\section*{One-sixth error threshold for restoring majority magnets}

\subsection*{Statement}

A bit is carried by the phase of a spin wave, $0$ or $\pi$. A three-input majority gate superposes three such waves, reads the phase of the sum and launches a fresh wave of standard amplitude with the phase it has read. The reading is wrong with probability $\varepsilon$, where $0\le\varepsilon<1/2$. In a tree of these gates whose inputs all stand for the same bit, let $p$ be the probability that a wave entering a layer carries the wrong bit. The waves leaving that layer are wrong with probability
\begin{equation}
p'=\varepsilon+(1-2\varepsilon)\,(3p^2-2p^3).
\label{eq:map}
\end{equation}
A stable error level below $1/2$ exists if and only if
\begin{equation}
\varepsilon<\frac16 ,
\label{eq:threshold}
\end{equation}
and it is then
\begin{equation}
p_*=\frac12\left(1-\sqrt{\frac{1-6\varepsilon}{1-2\varepsilon}}\right).
\label{eq:pstar}
\end{equation}
Every tree fed with $p_0<1/2$ approaches $p_*$ as its depth grows. For $1/6\le\varepsilon<1/2$ every such tree approaches $p=1/2$, where the output carries no information about the bit.

For a phase-detection error $\varepsilon=0.05$ the stable level is $p_*=0.0590$.

\subsection*{Premises}

\begin{enumerate}
\item The three waves have equal amplitude $A$ and frequency $\omega$, superpose linearly, and acquire the same propagation phase on the way to the detector.
\item The detector errs with the same probability $\varepsilon$ for every input pattern, independently of the inputs and of all other detectors.
\item The gates form a tree: no wave is shared between branches, and the source waves are wrong independently with probability $p_0$. The three inputs of each gate are therefore independent.
\end{enumerate}

\subsection*{The smallest model: one gate that reproduces its own input statistics}

Write $s_j=+1$ for a wave with the correct phase and $s_j=-1$ for one with the opposite phase. With the time origin chosen to absorb the common propagation phase, the wave at the detector is
\begin{equation}
A\,(s_1+s_2+s_3)\cos\omega t .
\end{equation}
The sum $S=s_1+s_2+s_3$ takes the values $\pm1$ and $\pm3$. It is never zero, and its sign is the majority value. The model has three two-state inputs, hence eight input patterns, which group by the number $k$ of wrong inputs:

\begin{center}
\begin{tabular}{cccc}
$k$ & $S$ & probability & majority \\
\hline
0 & $3$ & $(1-p)^3$ & correct \\
1 & $1$ & $3p(1-p)^2$ & correct \\
2 & $-1$ & $3p^2(1-p)$ & wrong \\
3 & $-3$ & $p^3$ & wrong
\end{tabular}
\end{center}

The model is closed by one condition: the output must be wrong with the same probability as each input, $p'=p$.

Fewer inputs do not suffice. With one input, the mean $m=\langle s\rangle$ obeys $m'=(1-2\varepsilon)m$, so for $\varepsilon>0$ the one solution of $m'=m$ is $m=0$, that is $p=1/2$. With two inputs of opposite phase the sum vanishes and has no phase to read.

\subsection*{Closed solution}

\textbf{The map.} The last two rows of the table give the probability of a wrong majority,
\begin{equation}
q=3p^2(1-p)+p^3=3p^2-2p^3 .
\end{equation}
The output is wrong if the majority is wrong and the reading is right, or the reverse:
\begin{equation}
p'=(1-\varepsilon)q+\varepsilon(1-q)=\varepsilon+(1-2\varepsilon)q ,
\end{equation}
which is equation~(\ref{eq:map}).

\textbf{The fixed points.} The mean of a wave variable is $m=1-2p$, so $m=1$ means no errors and $m=0$ means $p=1/2$. Inserting $p=(1-m)/2$ into equation~(\ref{eq:map}) gives
\begin{equation}
m'=f(m)=\frac{1-2\varepsilon}{2}\,(3m-m^3).
\label{eq:m}
\end{equation}
Subtracting $m$ and factoring,
\begin{equation}
f(m)-m=\frac{1-2\varepsilon}{2}\,m\,(D-m^2),
\qquad D=\frac{1-6\varepsilon}{1-2\varepsilon}.
\label{eq:factor}
\end{equation}
The closure condition thus has the solution $m=0$ and, if $D>0$, the pair $m=\pm\sqrt D$. Since $1-2\varepsilon>0$, the sign of $D$ is that of $1-6\varepsilon$. A solution with $m>0$, hence $p<1/2$, requires $\varepsilon<1/6$. It is $m_*=\sqrt D$, which is equation~(\ref{eq:pstar}).

\textbf{Stability.} The slope of the map is
\begin{equation}
f'(m)=\frac{3(1-2\varepsilon)}{2}\,(1-m^2),
\qquad f'(m_*)=6\varepsilon .
\label{eq:slope}
\end{equation}
Because $p$ and $m$ are linearly related, $dp'/dp$ has the same value. Below threshold $6\varepsilon<1$, so small deviations from $p_*$ shrink from layer to layer. At $m=0$ the slope is $3(1-2\varepsilon)/2$, which exceeds 1 precisely when $\varepsilon<1/6$: the uninformative state is then unstable.

\subsection*{Comparison with the tree of any depth}

The one-gate model determines which error levels can reproduce themselves. The general statement concerns the sequence $m_{n+1}=f(m_n)$ in a tree, starting from any $m_0$ with $0<m_0\le1$. By equation~(\ref{eq:slope}), $f$ does not decrease on $[0,1]$.

\emph{Case $\varepsilon<1/6$.} If $0<m<m_*$, equation~(\ref{eq:factor}) gives $f(m)>m$, and monotonicity gives $f(m)\le f(m_*)=m_*$. If $m_*<m\le1$, the same two facts give $m_*\le f(m)<m$. The sequence is therefore monotone and bounded, so it converges. By continuity its limit is a fixed point, and the bounds leave $m_*$ as the one possibility.

\emph{Case $1/6\le\varepsilon<1/2$.} Now $D\le0$, so $0\le f(m)<m$ for every $m$ in $(0,1]$. The sequence decreases to the one fixed point in $[0,1]$, which is $m=0$.

The self-reproducing state of the single gate is thus the deep-tree limit, and both descriptions have the same threshold. $\square$

\subsection*{Numbers}

For $\varepsilon=0.05$ the closed solution gives
\begin{equation}
D=0.778,\qquad m_*=0.882,\qquad p_*=0.0590,\qquad f'(m_*)=0.300.
\end{equation}
For comparison, a gate with $\varepsilon=0.2$ has $D=-0.333$. This is negative, so no stable level below $1/2$ exists. The next table follows equation~(\ref{eq:map}) through both trees from a source error $p_0=0.3$.

\begin{center}
\begin{tabular}{ccc}
layers passed & $p$ at $\varepsilon=0.05$ & $p$ at $\varepsilon=0.2$ \\
\hline
0 & 0.3 & 0.3 \\
1 & 0.2444 & 0.3296 \\
2 & 0.1850 & 0.3526 \\
4 & 0.0923 & 0.3866 \\
8 & 0.0594 & 0.4292 \\
limit & 0.0590 & $1/2$
\end{tabular}
\end{center}

The first tree removes errors that were present at its source; the second adds to them at every layer.

Below threshold, at $\varepsilon=0.05$, a layer lowers every error probability between $p_*$ and $1/2$, whereas above threshold, at $\varepsilon=0.2$, it raises every one below $1/2$. The figure shows this as the change $p'-p$ in one layer against the incoming $p$. The curve for $\varepsilon=0.05$ crosses zero from above at the stable level $p_*=0.0590$, while the curve for $\varepsilon=0.2$ reaches zero only at $p=1/2$.

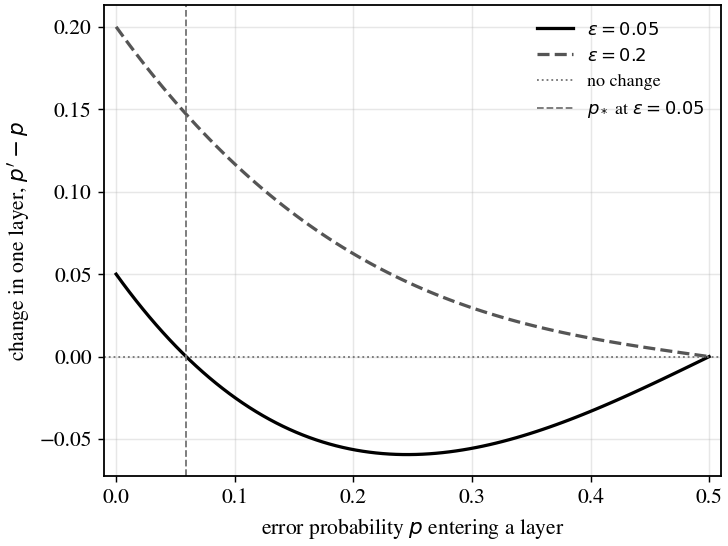

\subsection*{Consequences}

\textbf{Residual error.} Expanding equation~(\ref{eq:pstar}) for small $\varepsilon$ gives
\begin{equation}
p_*=\varepsilon+3\varepsilon^2+O(\varepsilon^3).
\end{equation}
The first term is the error of the last detector. The second counts the three pairs of inputs that can be wrong together. At $\varepsilon=0.05$ these two terms sum to 0.0575, against 0.0590 from the closed form.

\textbf{Two logic states.} The function $f$ is odd, so $-m_*$ is a stable fixed point whenever $m_*$ is. It corresponds to the error level $1-p_*$, at which the tree holds the opposite bit. As $\varepsilon$ rises to $1/6$, $D$ falls to zero and the two states merge at $p=1/2$.